# Bond-wire skew: what changes the mode conversion?

**Model.** Two bond wires feed a GaAs differential amplifier. They are treated as uncoupled, lossless lines of lengths $l_1=$ 1.5 mm and $l_2=$ 0.9 mm at $f=$ 40 GHz. Both have the assumed effective relative permittivity $\varepsilon=$ 1. Source and amplifier input match each line to the real reference impedance $Z_0$. In every change below, $Z_0$ and the terminations follow the lines, so the match is kept.

**Question.** Starting from this state each time, how does the differential-to-common conversion respond if

- A: the frequency rises to 80 GHz;
- B: an encapsulant raises $\varepsilon$ to an assumed 3;
- C: both wires grow by 0.3 mm;
- D: the shorter wire alone grows by 0.3 mm;
- E: the longer wire alone grows by 0.3 mm?

## The result

With time factor $e^{+j\omega t}$ and $\omega=2\pi f$, the lines transmit $T_i=e^{-j\omega\tau_i}$, where $\tau_i=l_i\sqrt{\varepsilon}/c$. The mode waves are $a_d=(a_1-a_2)/\sqrt2$ and $a_c=(a_1+a_2)/\sqrt2$, and likewise for the outgoing waves. In $S_{cd21}$, the common wave leaves at the amplifier end and the differential wave enters at the source end.

A purely differential input has $a_1=-a_2=a_d/\sqrt2$. The outputs are $T_1a_1$ and $T_2a_2$, so

$$S_{dd21}=\frac{T_1+T_2}{2},\qquad S_{cd21}=\frac{T_1-T_2}{2}.$$

Let $\tau=\tau_1-\tau_2$ and $\bar\tau=(\tau_1+\tau_2)/2$. Factoring out $e^{-j\omega\bar\tau}$ gives

$$S_{dd21}=e^{-j\omega\bar\tau}\cos(\pi f\tau),\qquad S_{cd21}=-j\,e^{-j\omega\bar\tau}\sin(\pi f\tau).$$

For $\tau>0$, conversion is first complete at $f_1=1/(2\tau)$ and again at odd multiples of $f_1$.

## Reasoning first

The magnitudes depend on one angle,

$$x=\pi f\tau=\frac{\pi f(l_1-l_2)\sqrt{\varepsilon}}{c}.$$

For $0<x<\pi/2$, $\lvert S_{cd21}\rvert=\sin x$ rises with $x$. Hence A, B and E raise the conversion, D lowers it, and C leaves it unchanged because the added delay is common to both wires.

The size follows from

$$\frac{d}{dx}\frac{\sin x}{x}=\frac{x\cos x-\sin x}{x^2}<0.$$

The numerator is zero at $x=0$ and has derivative $-x\sin x<0$. If a change multiplies $x$ by $k$ and the angle stays below $\pi/2$, the conversion therefore grows by less than $k$ for $k>1$, and keeps more than the fraction $k$ for $k<1$.

## Calculation

At the start, $\tau=$ 2.00 ps, $x=$ 0.252 rad and $f_1=$ 250 GHz. The last column is the conversion relative to the start.

| Case | $k$ | $\lvert S_{dd21}\rvert$ | $\lvert S_{cd21}\rvert$ | Ratio |
|---|---|---|---|---|
| Start | 1 | 0.969 | 0.249 | 1 |
| A: frequency | 2 | 0.876 | 0.482 | 1.94 |
| B: encapsulant | 1.73 | 0.907 | 0.422 | 1.70 |
| C: both longer | 1 | 0.969 | 0.249 | 1 |
| D: shorter wire grows | 0.500 | 0.992 | 0.125 | 0.504 |
| E: longer wire grows | 1.50 | 0.930 | 0.368 | 1.48 |

Every ratio has the predicted direction and bound. Change A leaves $f_1$ where it was, since $\tau$ is unchanged; change B lowers it to 144 GHz, since $f_1\propto1/\sqrt{\varepsilon}$.

Mode conversion $\lvert S_{cd21}\rvert$ is plotted against frequency, starting from wires of 1.5 mm and 0.9 mm with $\varepsilon=$ 1, and with only the named change made on each of the other curves. Change A moves along the starting curve from 40 GHz to 80 GHz, while C stays at the same point. B and E lift the whole curve and D lowers it.

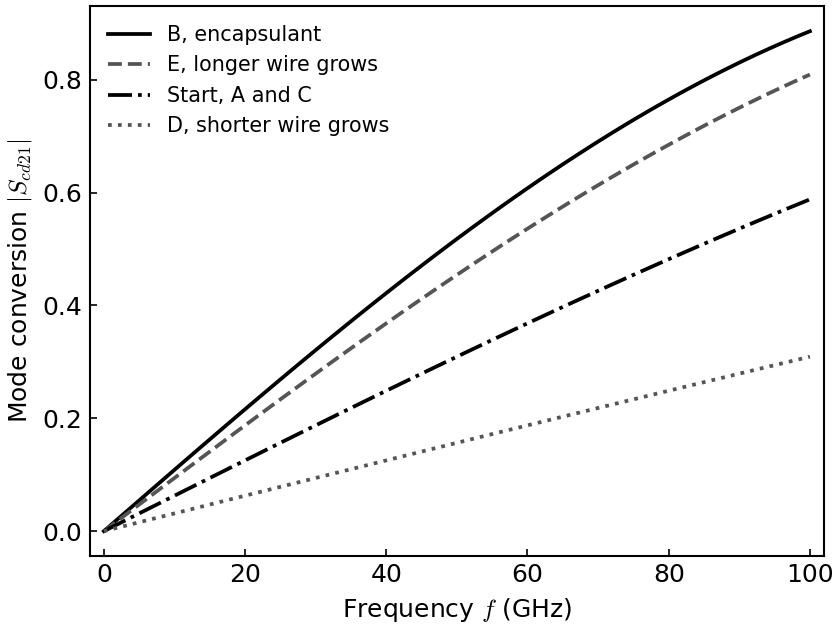

